Student: You say that one cycle of electrochemical atomic layer deposition thickens a CdTe film by a/√3, and that each half-cycle passes a charge 4ne/(√3 a²) per area. I see a cubic crystal with edge a. Where do the √3's come from?

Lecturer: From the growth direction. Let me fix the conventions first. The film is zinc blende with cubic lattice constant a, and its (111) planes lie parallel to a flat electrode. A complete bilayer is one full Cd plane plus one full neighbouring Te plane. Its thickness h is the repeat distance along the normal, so h is what the film gains per bilayer. Q is the magnitude of the cathodic charge per electrode area in one half-cycle, e > 0 is the elementary charge, and n is the number of electrons per deposited atom. With N atoms of each element per area, the claim is:

h = a/√3
N = 4/(√3 a²)
Q = nNe = 4ne/(√3 a²)

Student: Before the geometry, what is n? Tellurium counts as −2 in CdTe. Shouldn't its half-cycle take six electrons, from +4 down to −2?

Lecturer: Oxidation numbers share out electrons inside the solid. The circuit counts something else. I assume that the electrode and its deposit carry the same net charge before and after a half-cycle, or that any difference, such as double-layer charge, has been subtracted. Then the electrons supplied must balance the ionic charge consumed:

Cd²⁺ + 2e⁻ → Cd, so n = 2
HTeO₂⁺ + 3H⁺ + 4e⁻ → Te + 2H₂O, so n = 4

Here Cd and Te stand for atoms added to the deposit. Your six is the sum for the whole cycle:

Cd²⁺ + HTeO₂⁺ + 3H⁺ + 6e⁻ → CdTe + 2H₂O

Student: Fine. Now convince me about the geometry.

FIRST DERIVATION: FOLLOW THE BONDS

Lecturer: Put a Cd atom at the origin. Its four Te neighbours sit at

(a/4)(1, 1, 1), (a/4)(1, −1, −1), (a/4)(−1, 1, −1), (a/4)(−1, −1, 1).

Each bond has length b = √3 a/4. The first points along the growth normal, so its height is +b. The four vectors add to zero, and a 120° turn about the normal exchanges the other three. Those three therefore share the height −b equally, and each has height −b/3.

Student: So there are Te atoms at +b and at −b/3. Couldn't another Te plane hide between them?

Lecturer: Follow the bonds further. Seen from a Te atom, the bond vectors are reversed: one Cd lies at −b and three lie at +b/3. Going from Cd to Te and on to Cd changes the height by 0, +4b/3 or −4b/3. Every atom is reached by such a chain, so the Cd planes sit at whole multiples of 4b/3, and the Te planes have the same spacing. Nothing hides in between, and

h = 4b/3 = (4/3)(√3 a/4) = a/√3.

Student: But the two planes of a bilayer are b/3 apart. Why isn't that the thickness?

Lecturer: Because b/3 = a/(4√3) is the distance between the nuclei of its two planes. The next bilayer starts a further b above. Growth per bilayer includes both gaps, b/3 + b.

Now count atoms. Look down the normal at one bilayer. Each atom has three bonds within it, and their sideways length t follows from Pythagoras:

t² = b² − (b/3)² = 8b²/9.

Seen from above, these bonds leave each atom 120° apart, so they draw a honeycomb of regular hexagons with edge t. A hexagon has six corners, each shared by three hexagons. That makes two atoms per hexagon, one Cd and one Te. The hexagon's area is

(3√3/2)t² = (3√3/2)(8b²/9) = 4b²/√3 = √3 a²/4,

where the last step uses b² = 3a²/16. One atom of each element per √3 a²/4 gives N = 4/(√3 a²). At n electrons per atom, Q = nNe = 4ne/(√3 a²).

Student: That leans on a honeycomb picture. If I miscounted the corners, I would never notice.

Lecturer: Then let's obtain the charge without looking at the arrangement inside a plane at all.

SECOND DERIVATION: VOLUME AND FARADAY'S LAW

Lecturer: Place the Cd sites at (a/2)(i, j, k), with integers i, j, k whose sum is even. That is the face-centred cubic lattice. The height of a site along the unit normal (1, 1, 1)/√3 is

z = a(i + j + k)/(2√3).

Write the even sum as 2m. Then z = ma/√3, and every integer m occurs, for instance at (i, j, k) = (2m, 0, 0). The Te sites are the same lattice shifted by a fixed vector, so they have the same spacing. Again h = a/√3, this time from parity.

Student: And the number of atoms?

Lecturer: Use the cube. Eight corners count one eighth each and six face centres one half each, so a volume a³ holds four Cd atoms. The shifted Te lattice gives four Te atoms. The volume per mole of CdTe is therefore

Vₘ = N_A a³/4,

with N_A the Avogadro constant. Let M complete cycles cover an area S. They add a volume SMh, which contains SMh/Vₘ moles of each element. The area is taken large enough for the rim to drop out. Faraday's law assigns a charge nF to each mole deposited, where F = N_A e. Dividing by S and by M gives the charge of one half-cycle per area:

Q = nFh/Vₘ = n(N_A e)(a/√3) · 4/(N_A a³) = 4ne/(√3 a²).

Student: The same charge, and no hexagons. Give me numbers.

Lecturer: Take a model film with an assumed lattice constant a = 0.65 nm. The results belong to that model:

Thickness per bilayer: 0.375 nm
Spacing of the two planes inside a bilayer: 0.0938 nm
Atoms of each element per area: 5.47 × 10¹⁴ cm⁻²
Charge of the Cd half-cycle: 1.75 C/m²
Charge of the Te half-cycle: 3.50 C/m²
Charge of the full cycle: 5.25 C/m²

Student: Then I could measure the charge and the thickness, find their ratio correct, and conclude that every cycle completes a bilayer.

Lecturer: No. Suppose each cycle adds the same fraction θ of both planes, and the film still ends up with the bulk density. The charge per half-cycle becomes θQ and the mean growth becomes θh. Their ratio is

θQ/(θh) = 4ne/a³,

and θ has cancelled. The ratio tests the electron count and the density. To find θ, compare the growth per cycle with a/√3, or the charge per area with Q.

Compare the charge of each half-cycle with the mean growth per cycle, plotted here for the model film with a = 0.65 nm and the bulk density. Each element follows a straight line through the origin, so the ratio is the same for a partly filled bilayer as for a complete one. Only the position along the line gives θ, and the complete bilayer sits at the marked growth of 0.375 nm.

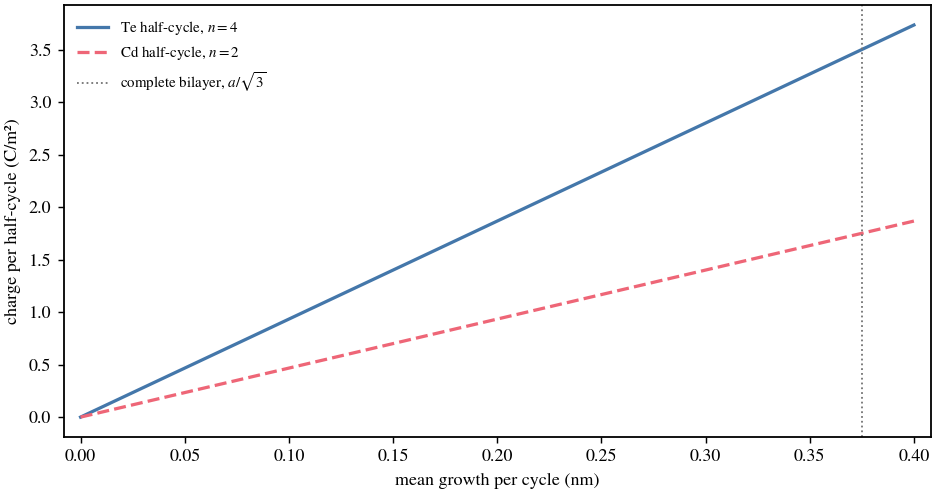

Student: So what exactly have I accepted if I believe you?

WHAT EACH ROUTE ASSUMES

Lecturer: The bond route assumes ideal tetrahedral positions, with equal bonds of length √3 a/4 throughout the bilayer. It also needs a flat (111) face with every site of both planes filled. It then converts atoms to charge one by one. It uses no molar volume.

The volume route assumes that M cycles add M full repeat distances of material with the bulk density, over an area large enough to ignore its rim. It uses the lattice for h and for the number of atoms per cube, but no bond lengths or angles.

Student: If the film is strained, do both fail?

Lecturer: If the strain makes the film non-cubic, the final formula does not carry over as it stands, since a single cubic constant no longer describes the film. The intermediate step Q = nFh/Vₘ survives for a uniformly strained film, provided h and Vₘ are the strained values. It needs only the amount of material in one repeat distance.

Student: And what do the two routes share?

Lecturer: The electrochemistry. Both take n = 2 for Cd²⁺ and n = 4 for HTeO₂⁺. Both assume that all the counted charge goes into deposition, that no deposited atom dissolves again, and that each half-cycle fills one plane of its element and then stops. The geometry has been derived twice; these premises enter both derivations unchanged.